# Davidson stagnation and the Olsen correction vector

## Premises and notation

I work with a real symmetric configuration-interaction (CI) matrix $H$ of dimension $N\ge 2$, written in an orthonormal basis of determinants. Its eigenvalues are $E_0<E_1\le\dots\le E_{N-1}$, so the lowest one is nondegenerate, and its orthonormal eigenvectors are $\psi_k$. I write $g=E_1-E_0$ for the gap and $W=E_{N-1}-E_0\ge g$ for the width of the spectrum. Vector norms are Euclidean, matrix norms are spectral norms, and a number added to a matrix multiplies the identity. I take the arithmetic to be free of rounding.

My current approximation to $\psi_0$ is a unit vector $c$. Its Rayleigh quotient and residual are

$$E=c\cdot Hc,\qquad r=(H-E)c .\tag{1}$$

Taking the scalar product of $r$ with $c$ gives $c\cdot r=0$.

In the direct CI setting I assume that I can form products of $H$ with vectors, and that linear systems are solved with a second real symmetric matrix $H_0$, the preconditioner. It may be anything from the diagonal of $H$ to $H$ itself. I define

$$V=H-H_0,\qquad M=H_0-E,\qquad Q=1-cc^{\mathsf T},\tag{2}$$

so that $H-E=M+V$, and $Q$ projects onto the vectors orthogonal to $c$. I use three premises.

- **P1.** The residual is nonzero and $M$ is invertible.
- **P2.** Wherever the Olsen vector is formed, $c\cdot M^{-1}c\ne0$.
- **P3.** Wherever $H_0$ equals $H$ or tends to it, $E$ is not an eigenvalue of $H$.

A correction vector $d$ can be used in two ways. The *bare update* replaces $c$ by $c'=(c+d)/\|c+d\|$. The *subspace update* adds $d$ to a search space whose lowest Rayleigh–Ritz vector is $c$, and takes the lowest Ritz vector of the enlarged space. Since $c$ already lies in the search space, adding $d$ is the same as adding $Qd$.

## The linearised correction equation

I want $c+d$ to be an eigenvector with eigenvalue $E+\varepsilon$:

$$(H-E-\varepsilon)(c+d)=0 .$$

Multiplying out, with $(H-E)c=r$ and $(H-E)d=Md+Vd$, gives

$$r+Md-\varepsilon c=-Vd+\varepsilon d .\tag{3}$$

I count $d$, $\varepsilon$ and $V$ as small quantities and define the linearisation by dropping their products, which make up the right side of (3). What remains is

$$Md=-r+\varepsilon c .\tag{4}$$

These are $N$ equations for the $N+1$ unknowns $d$ and $\varepsilon$, so I have to supply one more condition. The Davidson and Olsen vectors come from two choices of this condition.

## The Davidson vector and its stagnation

The first choice freezes the energy, $\varepsilon=0$. It amounts to linearising $(H-E)(c+d)=0$, and (4) then gives the Davidson vector

$$d_{\mathrm D}=-M^{-1}r=-(H_0-E)^{-1}r .\tag{5}$$

To see how it depends on the quality of the preconditioner, I insert $r=(M+V)c$:

$$d_{\mathrm D}=-c-M^{-1}Vc .\tag{6}$$

For $H_0=H$ the second term vanishes and $d_{\mathrm D}=-c$. The bare update is then undefined, because $c+d_{\mathrm D}=0$. The subspace update receives $Qd_{\mathrm D}=0$, so the search space does not grow. The next iteration starts from the same $c$, the same $E$ and the same nonzero residual, and so does each later one. This is the stagnation.

Equation (3) shows its origin. With $V=0$ and $\varepsilon=0$ the right side is zero, so the linearisation has dropped nothing and I have solved $(H-E)(c+d)=0$ as it stands. By P3 the matrix $H-E$ is invertible, and the unique solution is the zero vector. Freezing the energy has asked for an eigenvector at an energy where there is none.

Next I bound the approach to this limit at fixed $c$. Let $\sigma>0$ be the distance from $E$ to the nearest eigenvalue of $H$, and suppose $\|V\|<\sigma$. For any vector $v$ the triangle inequality gives

$$\|Mv\|\ge\|(H-E)v\|-\|Vv\|\ge(\sigma-\|V\|)\,\|v\| ,$$

and therefore $\|M^{-1}\|\le1/(\sigma-\|V\|)$. Since $Qc=0$, I have $Qd_{\mathrm D}=Q(d_{\mathrm D}+c)$, and a projection does not lengthen a vector. With (6) this yields

$$\|Qd_{\mathrm D}\|\le\|d_{\mathrm D}+c\|\le\frac{\|V\|}{\sigma-\|V\|} .\tag{7}$$

Thus $d_{\mathrm D}\to-c$ as $H_0\to H$, and the part that can enlarge the search space vanishes at least linearly in $\|V\|$.

For $V\ne0$ a subspace update can still normalise whatever is left of $Qd_{\mathrm D}$. Along a path $V=\mu V_1$ with fixed $V_1$, equation (6) gives

$$\lim_{\mu\to0}\frac{Qd_{\mathrm D}}{\mu}=-Q(H-E)^{-1}V_1c .$$

If this vector is nonzero, it is the limiting search direction, and it depends on $V_1$, that is, on the way in which the preconditioner differs from $H$.

## The Olsen vector

The second choice keeps $\varepsilon$ as an unknown and imposes

$$c\cdot d=0 .\tag{8}$$

This is intermediate normalisation, $c\cdot(c+d)=1$. Any eigenvector with nonzero overlap with $c$ can be scaled to satisfy it, whereas the zero vector cannot. The condition therefore removes the solution that caused the stagnation and keeps the one I want, provided $c\cdot\psi_0\ne0$.

Solving (4) for $d$ gives $d=-M^{-1}r+\varepsilon M^{-1}c$. I take the scalar product with $c$ and use (8):

$$0=-c\cdot M^{-1}r+\varepsilon\,c\cdot M^{-1}c .$$

By P2 I can solve for $\varepsilon$, and I obtain the Olsen vector

$$\boxed{\;d_{\mathrm O}=-(H_0-E)^{-1}(r-\varepsilon c),\qquad \varepsilon=\frac{c\cdot(H_0-E)^{-1}r}{c\cdot(H_0-E)^{-1}c}\;}\tag{9}$$

Compared with (5), it takes one more solution of a linear system with $M$ and no further product with $H$. I draw three consequences.

**It does not vanish.** If $d_{\mathrm O}$ were zero, (4) would give $r=\varepsilon c$. Because $c\cdot r=0$, this would force $\varepsilon=0$ and $r=0$, against P1. Hence $Qd_{\mathrm O}=d_{\mathrm O}\ne0$ for each preconditioner that satisfies the premises.

**It solves a projected equation.** I apply $Q$ to (4) and use $Qc=0$, $Qr=r$ and $Qd_{\mathrm O}=d_{\mathrm O}$. Separately, I take the scalar product of (4) with $c$. The two results are

$$QMQ\,d_{\mathrm O}=-r,\qquad \varepsilon=c\cdot Md_{\mathrm O} .\tag{10}$$

**In a subspace update it lowers the energy if $M$ is positive definite on the vectors orthogonal to $c$.** Under this condition the scalar product of the first equation in (10) with $d_{\mathrm O}$ gives $d_{\mathrm O}\cdot r=-d_{\mathrm O}\cdot Md_{\mathrm O}<0$. The Rayleigh quotient of $c+s\,d_{\mathrm O}$, with $s$ real, is

$$E(s)=E+\frac{2s\,d_{\mathrm O}\cdot r+s^2\,d_{\mathrm O}\cdot(H-E)d_{\mathrm O}}{1+s^2\|d_{\mathrm O}\|^2} .\tag{11}$$

Its slope at $s=0$ is $2\,d_{\mathrm O}\cdot r<0$. The subspace update minimises the Rayleigh quotient over a space that contains this line, so it returns an energy strictly below $E$.

## The limit $H_0=H$: Rayleigh quotient iteration

For $H_0=H$ I have $M^{-1}r=c$, so the numerator of $\varepsilon$ in (9) is $c\cdot c=1$. Then $d_{\mathrm O}=-c+\varepsilon(H-E)^{-1}c$, and

$$\varepsilon=\frac{1}{c\cdot(H-E)^{-1}c},\qquad c+d_{\mathrm O}=\frac{(H-E)^{-1}c}{c\cdot(H-E)^{-1}c} .\tag{12}$$

The Davidson part $-c$ cancels the old vector, and the term proportional to $\varepsilon$ supplies the whole of the new one. Up to an overall sign, the bare update is

$$c'=\frac{(H-E)^{-1}c}{\|(H-E)^{-1}c\|},\qquad E'=c'\cdot Hc' .\tag{13}$$

This is inverse iteration with the shift reset to the Rayleigh quotient at each step, which is the definition of Rayleigh quotient iteration. Matrix inversion is continuous at an invertible matrix, and the denominator in (12) is nonzero by P2. At fixed $c$ the vector (9) therefore tends to the nonzero correction given by (12) as $H_0\to H$.

## Cubic convergence for $H_0=H$

I choose the sign of $\psi_0$ so that its overlap with $c$ is positive, and write

$$c=\cos\theta\,\psi_0+\sin\theta\,w,\qquad w\cdot\psi_0=0,\qquad\|w\|=1 ,$$

with $0<\theta<\pi/2$. My premise on the starting vector is

$$W\sin^2\theta<\frac g2 .\tag{14}$$

Since $W\ge g$, it implies $\sin^2\theta<1/2$.

**The energy error.** The cross terms in $c\cdot(H-E_0)c$ vanish because $(H-E_0)\psi_0=0$, so

$$\delta\equiv E-E_0=\sin^2\theta\;w\cdot(H-E_0)w .$$

The vector $w$ is a combination of $\psi_1,\dots,\psi_{N-1}$, which places the last factor between $g$ and $W$. Therefore

$$0<g\sin^2\theta\le\delta\le W\sin^2\theta<\frac g2 .\tag{15}$$

**The step is defined.** By (15), $E$ lies strictly between $E_0$ and $E_1$. It is not an eigenvalue, so P1 and P3 hold. On the vectors orthogonal to $\psi_0$ the eigenvalues of $H-E$ are at least $g-\delta$, which exceeds $\delta$. Applying the inverse to $c$ gives

$$(H-E)^{-1}c=-\frac{\cos\theta}{\delta}\,\psi_0+\sin\theta\,(H-E)^{-1}w ,\tag{16}$$

where the second term is orthogonal to $\psi_0$ and $\|(H-E)^{-1}w\|\le1/(g-\delta)$. The scalar product with $c$ obeys

$$c\cdot(H-E)^{-1}c\le-\frac{\cos^2\theta}{\delta}+\frac{\sin^2\theta}{g-\delta}<-\frac{\cos2\theta}{\delta}<0 ,$$

so P2 holds as well.

**The new angle.** The tangent of the angle $\theta'$ between the lines along $c'$ and $\psi_0$ is the length of the second term in (16) divided by the length of the first:

$$\tan\theta'=\delta\,\|(H-E)^{-1}w\|\tan\theta\le\frac{\delta}{g-\delta}\tan\theta .$$

With $\delta\le W\sin^2\theta$ and $g-\delta>g/2$ from (15), this becomes

$$\boxed{\;\tan\theta'\le2(W/g)\sin^2\theta\,\tan\theta\le2(W/g)\tan^3\theta\;}\tag{17}$$

By (14) the factor $2(W/g)\sin^2\theta$ is below one. Hence $\theta'<\theta$, premise (14) holds again, and the factor is smaller at the next step. By induction $\tan\theta$ tends to zero, and (17) shows that the convergence is at least cubic. One power of the angle is the error already present in $c$. The other two come from the shift, whose error $\delta$ is quadratic in the angle.

The energy error obeys a cubic bound too. I use $\delta'\le W\tan^2\theta'$, the first inequality in (17), $\tan^2\theta\le2\sin^2\theta$ and $\sin^2\theta\le\delta/g$, and find

$$\delta'\le\frac{8W^3}{g^5}\,\delta^3 .$$

**The subspace update also makes progress.** A unit vector $v$ orthogonal to $c$ has $|v\cdot\psi_0|\le\|Q\psi_0\|=\sin\theta$. Consequently

$$v\cdot(H-E)v\ge g\cos^2\theta-\delta>0 ,$$

because $\cos^2\theta>1/2$ and $\delta<g/2$. The positivity condition used with (11) is met, so for $H_0=H$ and under (14) the Olsen vector strictly lowers the Ritz energy.

## The two-determinant CI problem of the minimal-basis hydrogen molecule

I take one real $s$ function on each atom and combine the two into the orbitals $\sigma_g$ and $\sigma_u$. Configurations with one electron in each orbital have odd parity, so the even-parity singlet space is spanned by the determinants $\sigma_g^2$ and $\sigma_u^2$. By the Slater–Condon rules their coupling is the exchange integral $K$ of the two orbitals. In this basis I write

$$H=\begin{pmatrix}H_{11}&K\\K&H_{11}+\Delta\end{pmatrix},\qquad V=\mu K\begin{pmatrix}0&1\\1&0\end{pmatrix},\tag{18}$$

with $\Delta>0$, $K>0$ and $0\le\mu\le1$. The value $\mu=1$ makes $H_0$ the diagonal of $H$, and $\mu=0$ makes $H_0=H$.

Let $c=(\cos\varphi,\sin\varphi)$ and let $n=(-\sin\varphi,\cos\varphi)$ be the unit vector orthogonal to it. The residual is $r=\rho\,n$, and multiplying out the matrices gives

$$E=H_{11}+\Delta\sin^2\varphi+K\sin2\varphi,\qquad \rho=\frac\Delta2\sin2\varphi+K\cos2\varphi ,$$

$$\omega\equiv n\cdot(H-E)n=\Delta\cos2\varphi-2\sin(2\varphi)\,K .$$

I set $g=2\sqrt{(\Delta/2)^2+K^2}$ and define $\varphi_*$, with $-\pi/4<\varphi_*<0$, by $\cos2\varphi_*=\Delta/g$ and $\sin2\varphi_*=-2(K/g)$. From here on $\theta=\varphi-\varphi_*$ carries a sign. The addition theorems turn the three expressions into

$$E=E_0+g\sin^2\theta,\qquad\rho=\frac g2\sin2\theta,\qquad\omega=g\cos2\theta ,\tag{19}$$

with $E_0=H_{11}+(\Delta-g)/2$. The minimum of $E$ lies at $\theta=0$ and the maximum lies $g$ higher. Thus $\varphi_*$ is the angle of the ground state, $g$ is the gap, $W=g$, and (14) reads $|\theta|<\pi/4$.

The matrix elements of $V$ are $c\cdot Vc=-n\cdot Vn=\mu K\sin2\varphi$ and $n\cdot Vc=\mu K\cos2\varphi$. With the abbreviations $b=\mu K\sin2\varphi$ and $m=\rho-\mu K\cos2\varphi$, I have in the basis $(c,n)$

$$M=\begin{pmatrix}-b&m\\m&\omega+b\end{pmatrix},\qquad M^{-1}=\frac1D\begin{pmatrix}\omega+b&-m\\-m&-b\end{pmatrix},$$

where $D=-b(\omega+b)-m^2$. Premises P1 and P2 require $\rho$, $D$ and $\omega+b$ to be nonzero. Equations (5) and (9) now give

$$d_{\mathrm D}=\frac\rho D\,(m\,c+b\,n),\qquad d_{\mathrm O}=-\frac{\rho}{\omega+b}\,n,\qquad\varepsilon=-\frac{m\rho}{\omega+b} .\tag{20}$$

At $\mu=0$ I have $b=0$, $m=\rho$ and $D=-\rho^2$, which reproduces $d_{\mathrm D}=-c$. The factor $b$ also vanishes at $\varphi=0$, where $c$ is the single determinant $\sigma_g^2$. From that start $d_{\mathrm D}=-c/(1-\mu)$ for each $\mu<1$, so the Davidson iteration stagnates for this whole range of preconditioners, while $d_{\mathrm O}=-(K/\Delta)\,n$.

In two dimensions any correction with a nonzero component along $n$ completes the space, and the subspace update then returns $\psi_0$ in one step. To display an order of convergence I therefore follow the bare update. With $\tau=\rho/(\omega+b)$ the new vector is proportional to $c-\tau n$, so $\theta'=\theta-\arctan\tau$. For $t=\tan\theta$ the subtraction formula gives

$$t'=\frac{t-\tau}{1+t\tau}=\frac{t\omega-\rho+tb}{\omega+t\rho+b} .$$

From (19), $\rho=gt/(1+t^2)$ and $\omega=g(1-t^2)/(1+t^2)$. Hence $t\omega-\rho=-gt^3/(1+t^2)$ and $\omega+t\rho=g/(1+t^2)$, and I arrive at

$$t'=\frac{\beta t-t^3}{1+\beta},\qquad\beta=\frac{\mu K\sin2\varphi}{g}\,(1+t^2) .\tag{21}$$

For $\mu=0$ this is $t'=-t^3$, so the order three in (17) is attained. For $\mu>0$ the coefficient $\beta$ tends to $-2\mu K^2/g^2$ as $t\to0$, and

$$\kappa\equiv\lim_{t\to0}\frac{t'}{t}=-\frac{2\mu K^2}{g^2-2\mu K^2} .\tag{22}$$

The denominator equals $\Delta^2+2(2-\mu)K^2$, which exceeds $2\mu K^2$. Thus $0<|\kappa|<1$, and for $\mu>0$ the bare Olsen update converges linearly near the solution.

## Numerical illustration

I use atomic units, with lengths in $a_0$ and energies in $E_{\mathrm h}$, and the nonrelativistic Hamiltonian with clamped nuclei $A$ and $B$ at a distance $R=$ 1.4 $a_0$. Each atom carries one normalised Gaussian, $\chi_A=(2\zeta/\pi)^{3/4}e^{-\zeta|\mathbf x-\mathbf A|^2}$ and likewise $\chi_B$, with an assumed exponent $\zeta=$ 0.4 $a_0^{-2}$. The numbers below belong to this model.

The overlap is $S=e^{-\zeta R^2/2}$, and the orbitals are $(\chi_A\pm\chi_B)/\sqrt{2(1\pm S)}$, with the upper sign for $\sigma_g$. By the Gaussian product rule, $\chi_A^2$, $\chi_B^2$ and $\chi_A\chi_B/S$ are unit Gaussian charges of exponent $2\zeta$, centred on $A$, on $B$ and on the midpoint of the bond. I define

$$f_p(\ell)=\frac{\operatorname{erf}(\sqrt p\,\ell)}{\ell},\qquad f_p(0)=2\sqrt{p/\pi} .$$

The Coulomb energy of such a charge is $f_{2\zeta}(\ell)$ with a unit point charge at distance $\ell$, and $f_\zeta(\ell)$ with a second Gaussian charge of the same kind. Adding kinetic energy and nuclear attraction gives the one-electron integrals

$$h_{AA}=\frac{3\zeta}{2}-f_{2\zeta}(0)-f_{2\zeta}(R),\qquad h_{AB}=S\left[\frac\zeta2(3-\zeta R^2)-2f_{2\zeta}(R/2)\right].$$

Expanding the orbitals gives their one-electron energies $h_\pm$, their Coulomb self-repulsions $J_\pm$ and the exchange integral:

$$h_\pm=\frac{h_{AA}\pm h_{AB}}{1\pm S},\qquad K=\frac{f_\zeta(0)-f_\zeta(R)}{2(1-S^2)},$$

$$J_\pm=\frac{(1+2S^2)f_\zeta(0)+f_\zeta(R)}{2(1\pm S)^2}\pm\frac{2Sf_\zeta(R/2)}{(1\pm S)^2} .$$

The diagonal of (18) follows from $H_{11}=2h_++J_++1/R$ and $\Delta=2(h_--h_+)+J_--J_+$. I obtain $H_{11}=$ −0.97617 $E_{\mathrm h}$, $\Delta=$ 1.2496 $E_{\mathrm h}$ and $K=$ 0.1378 $E_{\mathrm h}$. These give $g=$ 1.2796 $E_{\mathrm h}$, $E_0=$ −0.99118 $E_{\mathrm h}$ and $\varphi_*=$ −0.1085 rad.

I start from $\varphi=$ −0.3 rad, so that $b\ne0$ for $\mu>0$. The initial error angle is $\theta=$ −0.1915 rad, which satisfies (14). Equation (20) gives the following first corrections; $c\cdot d_{\mathrm O}$ is zero in each row.

| $\mu$ | $c\cdot d_{\mathrm D}$ | $n\cdot d_{\mathrm D}$ | $n\cdot d_{\mathrm O}$ | $\varepsilon/E_{\mathrm h}$ |
|---|---|---|---|---|
| 1 | −2.209 | −0.487 | 0.2156 | −0.0761 |
| 0.1 | −1.118 | −0.0347 | 0.2028 | −0.0508 |
| 0.01 | −1.011 | −0.00327 | 0.2016 | −0.0484 |
| 0 | −1 | 0 | 0.2014 | −0.0482 |

Between the second and third rows the component of the Davidson vector along $n$ falls about tenfold, in step with $\mu$, while its component along $c$ approaches $-1$. The Olsen vector tends to a nonzero limit.

Iterating the bare Olsen update with (21), and taking the energy error from $\delta=gt^2/(1+t^2)$, I find:

| step | $t$ for $\mu=1$ | $\delta/E_{\mathrm h}$ for $\mu=1$ | $t$ for $\mu=0$ | $\delta/E_{\mathrm h}$ for $\mu=0$ |
|---|---|---|---|---|
| 0 | −0.194 | 0.0464 | −0.194 | 0.0464 |
| 1 | 0.0208 | 5.55 × 10⁻⁴ | 0.00729 | 6.79 × 10⁻⁵ |
| 2 | −4.08 × 10⁻⁴ | 2.13 × 10⁻⁷ | −3.87 × 10⁻⁷ | 1.92 × 10⁻¹³ |
| 3 | 9.72 × 10⁻⁶ | 1.21 × 10⁻¹⁰ | 5.79 × 10⁻²⁰ | 4.30 × 10⁻³⁹ |

With the diagonal preconditioner the ratio of the last two values of $t$ is −0.0238, and the limit (22) is $\kappa=$ −0.0237. With $H_0=H$ each step cubes $|t|$. For this preconditioner the Davidson vector leaves the energy error at its starting value of 0.0464 $E_{\mathrm h}$, whereas two Olsen steps reduce it to 1.92 × 10⁻¹³ $E_{\mathrm h}$.

The plot below shows the error $|t'|$ after one bare Olsen update, from (21), against the error $|t|$ before it, for $t<0$ and four preconditioners at $R=$ 1.4 $a_0$ and $\zeta=$ 0.4 $a_0^{-2}$. For $\mu>0$ the curves bend from the linear law $|t'|=|\kappa t|$ at small errors towards the cubic law $|t'|=|t|^3$ of $\mu=0$, and the smaller $\mu$ is, the further down they follow the cubic law. All four lie below the line $|t'|=|t|$, on which the Davidson subspace update stagnates for $\mu=0$.

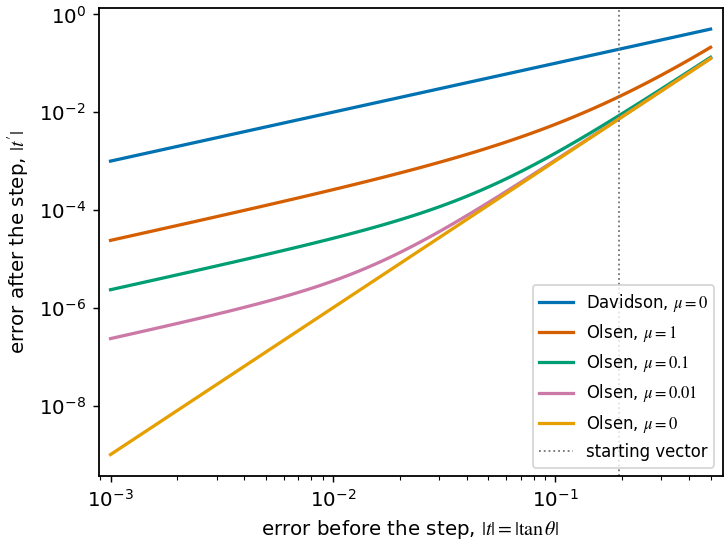

